\section{The quantities to be derived}

Two polar molecules attract or repel each other according to how they are oriented. Averaged over all orientations with equal weight, their dipole-dipole energy is zero. In thermal equilibrium the orientations of low energy carry more weight than those of high energy, and a net attraction remains, called the Keesom interaction.

Two averages describe this attraction at a separation $r$. The angle-averaged free energy $w(r)$ fixes the mean force and the probability of finding the pair at that separation. The Boltzmann-weighted mean energy $U(r)$ is the contribution of the pair interaction to the internal energy. We derive both, show that at weak coupling they fall as $r^{-6}$ with $U=2w$, and evaluate them for a model process-gas mixture.

\section{Premises and conventions}

We use SI units. The vacuum permittivity is $\varepsilon_0$, the Boltzmann constant is $k$, the temperature is $T$, and $\beta=1/(kT)$. The derivation rests on five premises.

\begin{enumerate}
\item Each molecule is a rigid, nonpolarizable body with a permanent point dipole at its center of mass. The dipole moments are $\mu_1\mathbf e_1$ and $\mu_2\mathbf e_2$, where the unit vectors $\mathbf e_i$ point from negative to positive charge. The magnitudes $\mu_1$ and $\mu_2$ may differ.
\item The molecules are in vacuum, with no applied field. A spherical hard core keeps their centers at least a distance $\sigma$ apart. For $r\ge\sigma$ the electrostatic energy of the two dipoles is the whole interaction.
\item Translation and rotation obey classical statistical mechanics, and the gas is in equilibrium at temperature $T$.
\item The gas is taken in the limit of low density, so that a pair is treated as isolated from all other molecules.
\item The coupling is weak: the dipole-dipole energy is small compared with $kT$ in every orientation. This premise is used where we truncate a series, and the other formulas hold without it.
\end{enumerate}

The vector $\mathbf r=r\mathbf n$ runs from molecule 1 to molecule 2, with $\mathbf n$ a unit vector. Energies are measured from their values at infinite separation. A negative radial force is attractive.

\section{The energy at fixed orientations}

Place dipole 1 at the origin. Its electrostatic potential at $\mathbf r$ is
\begin{equation}
V_1(\mathbf r)=\frac{\mu_1}{4\pi\varepsilon_0}\,\frac{\mathbf e_1\cdot\mathbf r}{r^3}.
\end{equation}
The field is minus the gradient of this potential. With $\nabla(\mathbf e_1\cdot\mathbf r)=\mathbf e_1$ and $\nabla r^{-3}=-3\mathbf n/r^4$, the product rule gives
\begin{equation}
\mathbf E_1=\frac{\mu_1}{4\pi\varepsilon_0 r^3}\,\mathbf f,
\qquad
\mathbf f=3(\mathbf e_1\cdot\mathbf n)\,\mathbf n-\mathbf e_1 .
\label{eq:field}
\end{equation}
A permanent dipole in a field has the energy $-\mu_2\mathbf e_2\cdot\mathbf E_1$. The pair energy is therefore
\begin{equation}
u=-\frac{A}{r^3}\,D,
\qquad
A=\frac{\mu_1\mu_2}{4\pi\varepsilon_0},
\label{eq:u}
\end{equation}
where the dimensionless factor
\begin{equation}
D=\mathbf e_2\cdot\mathbf f
=3(\mathbf e_1\cdot\mathbf n)(\mathbf e_2\cdot\mathbf n)-\mathbf e_1\cdot\mathbf e_2
\label{eq:Dvec}
\end{equation}
contains all the dependence on orientation. With this sign convention, positive $D$ means negative energy.

Take $\mathbf n$ as the polar axis, and give $\mathbf e_i$ the polar angle $\theta_i$ and the azimuth $\phi_i$. Write $c_i=\cos\theta_i$, $s_i=\sin\theta_i$ and $\phi=\phi_1-\phi_2$. Then $\mathbf e_i\cdot\mathbf n=c_i$ and $\mathbf e_1\cdot\mathbf e_2=c_1c_2+s_1s_2\cos\phi$, so that
\begin{equation}
D=2c_1c_2-s_1s_2\cos\phi .
\label{eq:D}
\end{equation}
Dipoles in line, head to tail, have $D=2$, and head to head they have $D=-2$. Side by side they have $D=1$ when antiparallel and $D=-1$ when parallel.

The length $f$ of the vector $\mathbf f$ follows from Eq.~\eqref{eq:field}:
\begin{equation}
f^2=9c_1^2-6c_1^2+1=1+3c_1^2 .
\label{eq:f}
\end{equation}
Since $D$ is the projection of $\mathbf f$ on a unit vector, $|D|\le f\le2$. The two in-line arrangements are thus the extremes of the energy.

The energy enters the Boltzmann factor through the ratio $u/(kT)$. We therefore define a coupling strength $\lambda$ and a coupling length $\ell$ by
\begin{equation}
\lambda=\frac{A}{kT\,r^3}=\left(\frac{\ell}{r}\right)^3,
\qquad
\ell=\left(\frac{A}{kT}\right)^{1/3}.
\label{eq:lambda}
\end{equation}
In this notation $-\beta u=\lambda D$, and premise 5 reads $2\lambda\ll1$.

\section{The weight of an orientation}

The canonical distribution is a distribution over angles and their conjugate momenta. To obtain the weight of an orientation we integrate the momenta out. Consider one molecule and drop its label for this step. Fix axes $x,y,z$ in the body, with $z$ along the dipole, and describe their orientation by Euler angles $\phi,\theta,\psi$ in the $z$-$y$-$z$ convention. The angles $\theta$ and $\phi$ give the dipole direction, and $\psi$ is the rotation about the dipole.

The angular velocity has the body components
\begin{equation}
\begin{aligned}
\omega_x&=\dot\theta\sin\psi-\dot\phi\sin\theta\cos\psi,\\
\omega_y&=\dot\theta\cos\psi+\dot\phi\sin\theta\sin\psi,\\
\omega_z&=\dot\phi\cos\theta+\dot\psi .
\end{aligned}
\end{equation}
The derivatives of the rotational kinetic energy $K$ with respect to these components are the body components $L_x,L_y,L_z$ of the angular momentum. By the chain rule, the momenta conjugate to the angles are
\begin{equation}
\begin{aligned}
p_\theta&=L_x\sin\psi+L_y\cos\psi,\\
p_\phi&=-L_x\sin\theta\cos\psi+L_y\sin\theta\sin\psi+L_z\cos\theta,\\
p_\psi&=L_z .
\end{aligned}
\end{equation}
The determinant of this linear map is $\sin\theta$, and hence
\begin{equation}
dp_\theta\,dp_\phi\,dp_\psi=\sin\theta\;dL_x\,dL_y\,dL_z .
\end{equation}

For a rigid body, $K$ is a quadratic form in $L_x,L_y,L_z$ with constant coefficients. The integral of $e^{-\beta K}$ over these components is therefore independent of orientation and separation, and it cancels from every normalized average. The integrals over the translational momenta cancel for the same reason. So does the integral over $\psi$, because $u$ does not contain $\psi$. What remains for each molecule is the element of solid angle, $\sin\theta\,d\theta\,d\phi$, and the moments of inertia have dropped out.

Free rotation thus means that each dipole direction is uniformly distributed over the sphere. For a quantity $X$ that depends on the azimuths through their difference $\phi$, the free-rotation average of the pair is
\begin{equation}
\langle X\rangle=\int_{-1}^{1}\frac{dc_1}{2}\int_{-1}^{1}\frac{dc_2}{2}\int_0^{2\pi}\frac{d\phi}{2\pi}\;X .
\label{eq:free}
\end{equation}
With the interaction present, each orientation acquires its Boltzmann factor. We mark the resulting thermal average by a subscript B:
\begin{equation}
\langle X\rangle_{\mathrm B}=\frac{\langle X e^{\lambda D}\rangle}{Z(\lambda)},
\qquad
Z(\lambda)=\langle e^{\lambda D}\rangle .
\label{eq:Z}
\end{equation}
The function $Z$ is the orientational partition function of the pair divided by that of two free rotors, so $Z(0)=1$.

\section{Free energy, mean force and mean energy}

The angle-averaged free energy is defined by
\begin{equation}
w(r)=-kT\ln Z(\lambda).
\label{eq:w}
\end{equation}
It vanishes at infinite separation, where $\lambda$ tends to zero. By premise 4, the probability density for a separation $\mathbf r$, whatever the orientations, is proportional to $\langle e^{-\beta u}\rangle$. The pair distribution function, normalized to one at large separation, is therefore
\begin{equation}
g_{12}(r)=Z(\lambda)=e^{-\beta w(r)},\qquad r\ge\sigma .
\label{eq:g}
\end{equation}
It is the factor by which the density of species 2 at distance $r$ from a molecule of species 1 exceeds its bulk value.

Differentiating Eq.~\eqref{eq:w} with respect to $r$ under the average gives
\begin{equation}
-\frac{\partial w}{\partial r}
=\frac{1}{Z}\left\langle-\frac{\partial u}{\partial r}\,e^{-\beta u}\right\rangle
=\left\langle-\frac{\partial u}{\partial r}\right\rangle_{\mathrm B}
\equiv F(r).
\label{eq:force}
\end{equation}
The right side is the thermally averaged radial force. Thus $w$ is the potential of mean force: it equals the reversible work done on the pair in bringing it from infinity to $r$ at constant temperature.

The mean energy is the thermal average of $u$ itself. Since $u=-kT\lambda D$ and $dZ/d\lambda=\langle De^{\lambda D}\rangle$,
\begin{equation}
U(r)=\langle u\rangle_{\mathrm B}=-kT\,\lambda\,\frac{d\ln Z}{d\lambda}.
\label{eq:U}
\end{equation}
At fixed $r$, $\lambda$ is proportional to $\beta$, so $\lambda\,d/d\lambda$ can be replaced by $\beta\,\partial/\partial\beta$. This gives the Gibbs--Helmholtz relation for the pair,
\begin{equation}
U=\frac{\partial(\beta w)}{\partial\beta}=w+TS,
\qquad
S=-\left(\frac{\partial w}{\partial T}\right)_r ,
\label{eq:GH}
\end{equation}
where $S$ is the orientational entropy relative to two free rotors.

\section{The free-rotation moments}

Because $|D|\le2$, the exponential series in Eq.~\eqref{eq:Z} converges uniformly over all orientations and may be averaged term by term:
\begin{equation}
Z(\lambda)=\sum_{m=0}^{\infty}\frac{\lambda^m}{m!}\,\langle D^m\rangle .
\label{eq:series}
\end{equation}
The task is now to find the moments of $D$.

Reversing $\mathbf e_2$ changes the sign of $D$ in Eq.~\eqref{eq:Dvec} and leaves the uniform distribution unchanged. Every odd moment therefore equals its own negative and vanishes. In particular,
\begin{equation}
\langle D\rangle=0 ,
\label{eq:D1}
\end{equation}
and $Z$ is an even function of $\lambda$.

For the second moment, square Eq.~\eqref{eq:D}:
\begin{equation}
D^2=4c_1^2c_2^2-4c_1c_2s_1s_2\cos\phi+s_1^2s_2^2\cos^2\phi .
\end{equation}
In Eq.~\eqref{eq:free} the variables $c_1$, $c_2$ and $\phi$ are independent, so each term factorizes. The averages needed are
\begin{equation}
\begin{gathered}
\langle c_i^2\rangle=\frac12\int_{-1}^{1}c^2\,dc=\frac13,
\qquad
\langle s_i^2\rangle=1-\langle c_i^2\rangle=\frac23,\\
\langle\cos\phi\rangle=0,
\qquad
\langle\cos^2\phi\rangle=\frac12 .
\end{gathered}
\end{equation}
The cross term drops out, and the other two give
\begin{equation}
\langle D^2\rangle=4\cdot\frac13\cdot\frac13+\frac23\cdot\frac23\cdot\frac12
=\frac49+\frac29=\frac23 .
\label{eq:D2}
\end{equation}

\section{The weak-coupling result}

We now use premise 5. Inserting Eqs.~\eqref{eq:D1} and \eqref{eq:D2} into Eq.~\eqref{eq:series}, and expanding the logarithm about $Z=1$, gives
\begin{equation}
Z=1+\frac{\lambda^2}{3}+O(\lambda^4),
\qquad
\ln Z=\frac{\lambda^2}{3}+O(\lambda^4).
\end{equation}
A subscript K will denote the leading term of each quantity. Equation~\eqref{eq:w} yields the Keesom free energy
\begin{equation}
\boxed{\,w_{\mathrm K}(r)=-\frac{kT\lambda^2}{3}
=-\frac{\mu_1^2\mu_2^2}{3(4\pi\varepsilon_0)^2\,kT\,r^6}\,}
\label{eq:wK}
\end{equation}
In Eq.~\eqref{eq:U} the operation $\lambda\,d/d\lambda$ multiplies a term in $\lambda^2$ by two, so the mean energy is
\begin{equation}
\boxed{\,U_{\mathrm K}(r)=-\frac{2kT\lambda^2}{3}
=-\frac{2\mu_1^2\mu_2^2}{3(4\pi\varepsilon_0)^2\,kT\,r^6}=2w_{\mathrm K}(r)\,}
\label{eq:UK}
\end{equation}
In Gaussian units the factor $4\pi\varepsilon_0$ is replaced by one, and the free energy reads $w_{\mathrm K}=-\mu_1^2\mu_2^2/(3kTr^6)$. Both results hold under premises 1 to 5, that is, for $r\ge\sigma$ and $r^3\gg2\ell^3$.

Equation~\eqref{eq:force} gives the corresponding mean force,
\begin{equation}
F_{\mathrm K}=-\frac{\partial w_{\mathrm K}}{\partial r}=\frac{6w_{\mathrm K}}{r}.
\label{eq:FK}
\end{equation}
It is attractive, falls as $r^{-7}$, and weakens as $1/T$ on heating. Differentiating $U_{\mathrm K}$ in place of $w_{\mathrm K}$ would overstate this force by a factor of two.

A binary mixture contains three kinds of pair. For species $i$ and $j$, Eq.~\eqref{eq:wK} takes the form
\begin{equation}
w_{\mathrm K}=-\frac{C_{ij}}{r^6},
\qquad
C_{ij}=\frac{\mu_i^2\mu_j^2}{3(4\pi\varepsilon_0)^2\,kT}.
\label{eq:C}
\end{equation}
The coefficient is a product of one factor for each molecule. At a common temperature the unlike-pair coefficient is therefore the geometric mean of the like-pair coefficients, $C_{12}=\sqrt{C_{11}C_{22}}$.

\section{The origin of the factor of two}

Relative to free rotation, an orientation has the weight $e^{\lambda D}/Z=1+\lambda D+O(\lambda^2)$. The thermal average of the angular factor is consequently
\begin{equation}
\langle D\rangle_{\mathrm B}=\lambda\langle D^2\rangle+O(\lambda^3)=\frac23\lambda+O(\lambda^3).
\end{equation}
The interaction thus produces an alignment proportional to $1/(Tr^3)$. Multiplying this alignment by the energy scale $-A/r^3$ reproduces Eq.~\eqref{eq:UK}, and it accounts for both the sixth power of distance and the inverse temperature.

To find the work needed to establish this state, replace $u$ by $\xi u$ and raise $\xi$ reversibly from zero to one at fixed $r$. Differentiating Eq.~\eqref{eq:w} shows that $\partial w/\partial\xi$ is the thermal average of $u$ at coupling $\xi\lambda$. To leading order the alignment grows in proportion to $\xi$, so this average is $\xi U_{\mathrm K}$, and
\begin{equation}
w_{\mathrm K}=\int_0^1\xi\,U_{\mathrm K}\,d\xi=\frac12U_{\mathrm K}.
\end{equation}
The free energy is half the final mean energy because the alignment builds up linearly from zero.

The other half appears as entropy. Since $w_{\mathrm K}$ is proportional to $1/T$, Eq.~\eqref{eq:GH} gives
\begin{equation}
S_{\mathrm K}=\frac{w_{\mathrm K}}{T}=-\frac{k\lambda^2}{3}.
\label{eq:S}
\end{equation}
Alignment lowers the orientational entropy. In $w=U-TS$, the positive term $-TS_{\mathrm K}$ cancels half of the negative mean energy. In a reversible isothermal approach, the pair accordingly delivers the work $|w_{\mathrm K}|$ and gives an equal amount of heat to its surroundings.

\section{Finite coupling and the first correction}

To find how small $\lambda$ must be for a chosen accuracy, we reduce $Z$ to a single integral without using premise 5. Hold $\mathbf e_1$ fixed, and let $t$ be the cosine of the angle between $\mathbf e_2$ and $\mathbf f$. Then $D=ft$, and under free rotation $t$ is uniform between $-1$ and $1$. The average over $\mathbf e_2$ is
\begin{equation}
\frac12\int_{-1}^{1}e^{\lambda ft}\,dt=\frac{\sinh(\lambda f)}{\lambda f}.
\end{equation}
By Eq.~\eqref{eq:f}, $f$ is even in $c_1$. Writing $c$ for $c_1$, the remaining average becomes
\begin{equation}
Z(\lambda)=\int_0^1\frac{\sinh(\lambda f)}{\lambda f}\,dc,
\qquad f=\sqrt{1+3c^2}.
\label{eq:Zint}
\end{equation}
The integrand exceeds one for $\lambda>0$, so $w$ is negative at every nonzero coupling. Applying $\lambda\,d/d\lambda$ to the integrand gives $\cosh(\lambda f)-\sinh(\lambda f)/(\lambda f)$, and Eq.~\eqref{eq:U} becomes
\begin{equation}
U=-kT\left[\frac{1}{Z}\int_0^1\cosh(\lambda f)\,dc-1\right].
\label{eq:Uint}
\end{equation}

Now expand the integrand of Eq.~\eqref{eq:Zint} as $1+\lambda^2f^2/3!+\lambda^4f^4/5!+\cdots$. The two integrals required are
\begin{equation}
\int_0^1f^2\,dc=2,
\qquad
\int_0^1f^4\,dc=1+2+\frac95=\frac{24}{5},
\end{equation}
and they give
\begin{equation}
Z=1+\frac{\lambda^2}{3}+\frac{\lambda^4}{25}+O(\lambda^6).
\end{equation}
Comparison with Eq.~\eqref{eq:series} confirms $\langle D^2\rangle=2/3$ by a second route and adds $\langle D^4\rangle=24/25$. With $\ln(1+x)=x-x^2/2+\cdots$, the fourth-order coefficient of $\ln Z$ is $1/25-1/18=-7/450$. Equations~\eqref{eq:w} and \eqref{eq:U} then give
\begin{align}
w&=w_{\mathrm K}\left[1-\frac{7}{150}\lambda^2+O(\lambda^4)\right],
\label{eq:wcorr}\\
U&=U_{\mathrm K}\left[1-\frac{7}{75}\lambda^2+O(\lambda^4)\right],
\label{eq:Ucorr}\\
\frac{U}{w}&=2\left[1-\frac{7}{150}\lambda^2+O(\lambda^4)\right].
\label{eq:ratio}
\end{align}
The first correction reduces both magnitudes and brings the ratio below two. For $w$, its relative size equals a chosen tolerance $\delta$ at the coupling and separation
\begin{equation}
\lambda_\delta=\sqrt{\frac{150\,\delta}{7}},
\qquad
r_\delta=\ell\,\lambda_\delta^{-1/3},
\label{eq:tol}
\end{equation}
and it is smaller at larger separations.

\section{Numerical illustration: a model water and dimethyl ether pair}

Consider a dilute mixture in a process-gas line held at $T=400$~K. Species 1 is a model molecule standing for water, with an assumed dipole moment of $2.0$~debye. Species 2 stands for dimethyl ether, with an assumed moment of $1.5$~debye. The assumed contact distance is $\sigma=0.4$~nm. These three values are round model parameters, and all the results below are those of the model.

The thermal energy is $kT=34.5$~meV. Equations~\eqref{eq:u}, \eqref{eq:lambda} and \eqref{eq:C} give
\begin{equation}
\begin{aligned}
A&=1.87\ \mathrm{meV\,nm^3},\\
\ell&=0.379\ \mathrm{nm},\\
C_{12}&=0.0339\ \mathrm{meV\,nm^6}.
\end{aligned}
\end{equation}

At a separation of $r=0.5$~nm the coupling is $\lambda=0.435$. As the molecules turn, their energy ranges between $\pm2A/r^3=\pm30.0$~meV, with a free-rotation average of zero. Equations~\eqref{eq:wK} and \eqref{eq:UK} give
\begin{equation}
w_{\mathrm K}=-2.17\ \mathrm{meV},
\qquad
U_{\mathrm K}=-4.34\ \mathrm{meV}.
\end{equation}
By Eq.~\eqref{eq:S} the two differ by the entropy term $-TS_{\mathrm K}=2.17$~meV. The mean force from Eq.~\eqref{eq:FK} is $-26.0$~meV/nm.

The table compares the weak-coupling formulas with the values of $w$ and $U$ obtained by numerical integration of Eqs.~\eqref{eq:Zint} and \eqref{eq:Uint}. Its first row is the pair at contact, and all energies are in meV.

\begin{center}
\begin{tabular}{ccccccc}
\hline
$r$ (nm) & $\lambda$ & $w_{\mathrm K}$ & $w$ & $U_{\mathrm K}$ & $U$ & $U/w$\\
\hline
$0.4$ & $0.849$ & $-8.278$ & $-8.019$ & $-16.56$ & $-15.56$ & $1.940$\\
$0.5$ & $0.435$ & $-2.170$ & $-2.151$ & $-4.340$ & $-4.266$ & $1.983$\\
$0.6$ & $0.251$ & $-0.7267$ & $-0.7246$ & $-1.453$ & $-1.445$ & $1.994$\\
$0.8$ & $0.106$ & $-0.1293$ & $-0.1293$ & $-0.2587$ & $-0.2584$ & $1.999$\\
\hline
\end{tabular}
\end{center}

The ratio $U/w$ rises toward two down the table, in agreement with Eq.~\eqref{eq:ratio}. At contact $2\lambda$ exceeds one, so premise 5 is not met, and the integrals measure the resulting error. There $|w|$ lies $3.1$\% below $|w_{\mathrm K}|$, and $|U|$ lies $6.0$\% below $|U_{\mathrm K}|$. The first corrections in Eqs.~\eqref{eq:wcorr} and \eqref{eq:Ucorr} estimate these deviations as $3.4$\% and $6.7$\%. For a tolerance of $1$\% in $w$, Eq.~\eqref{eq:tol} gives $\lambda_\delta=0.463$ and $r_\delta=0.490$~nm.

The separation $r=0.5$~nm lies beyond $r_\delta$, and the Keesom free energy meets the tolerance there. Inserted in Eq.~\eqref{eq:g}, it gives $g_{12}=1.0650$, against $1.0644$ from the integral. In this model mixture, the density of ether molecules at that distance from a water molecule is thus $6.4$\% above its bulk value.

A gap between the weak-coupling formulas and the full integrals opens only near contact, where the formulas overstate the attraction, more so for $U$ than for $w$. The figure shows both energies against separation for the model pair at $T=400$~K, from $\sigma=0.4$~nm outward. Beyond the marked distance $r_\delta=0.490$~nm, $w_{\mathrm K}$ lies within $1$\% of $w$, and $U$ stays close to $2w$ as both fall off nearly as $r^{-6}$.

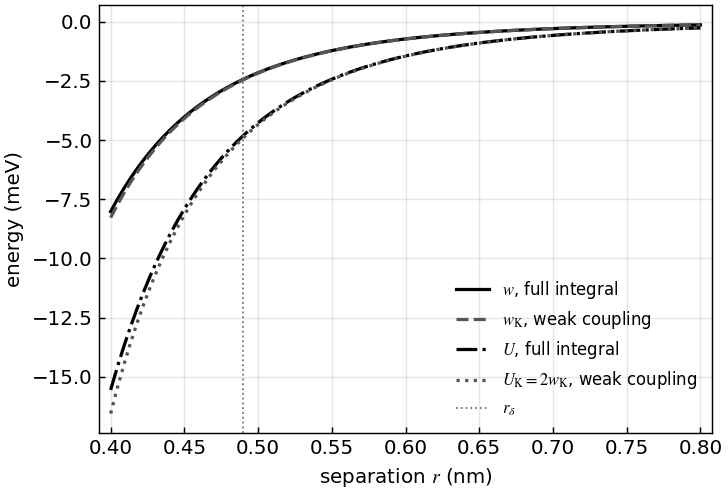

